# Which line is the s electron?

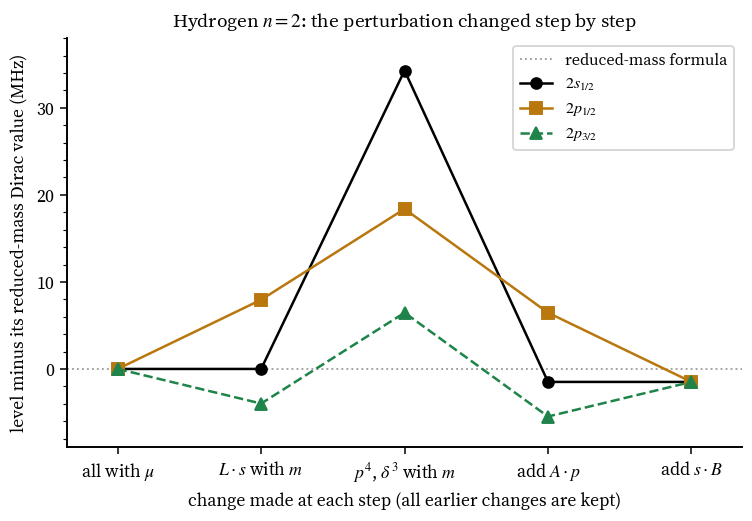

Cover the legend. An electron in hydrogen's $n=2$ shell is followed from left to right while its energy corrections are changed one by one, in first-order perturbation theory. The first step puts the electron mass $m$ in place of the slightly smaller reduced mass $\mu$ in the spin–orbit term, proportional to $\mathbf L\cdot\mathbf s/m^2$. The last adds the pull on the electron's spin $\mathbf s$ from the magnetic field $\mathbf B$ of the moving proton.

Match the three lines to $2s_{1/2}$, $2p_{1/2}$ and $2p_{3/2}$.

## Reasoning

An s electron has orbital angular momentum $\mathbf L=0$. Both steps act through $\mathbf L\cdot\mathbf s$, so its line must be level in both. Only the black one is.

For the p electron, $\mathbf L\cdot\mathbf s$ is $-1$ in $2p_{1/2}$ and $+\tfrac12$ in $2p_{3/2}$ (units of $\hbar^2$). The larger mass weakens the coupling, so the state it had lowered rises, twice as far as the other falls. In the first step, orange climbs about 8 MHz and green drops about 4: orange is $2p_{1/2}$, green $2p_{3/2}$.

The last step reverses these moves, and the three lines meet just off the dotted line. Radiative shifts, left out here, would separate $2s_{1/2}$ from $2p_{1/2}$ in real hydrogen.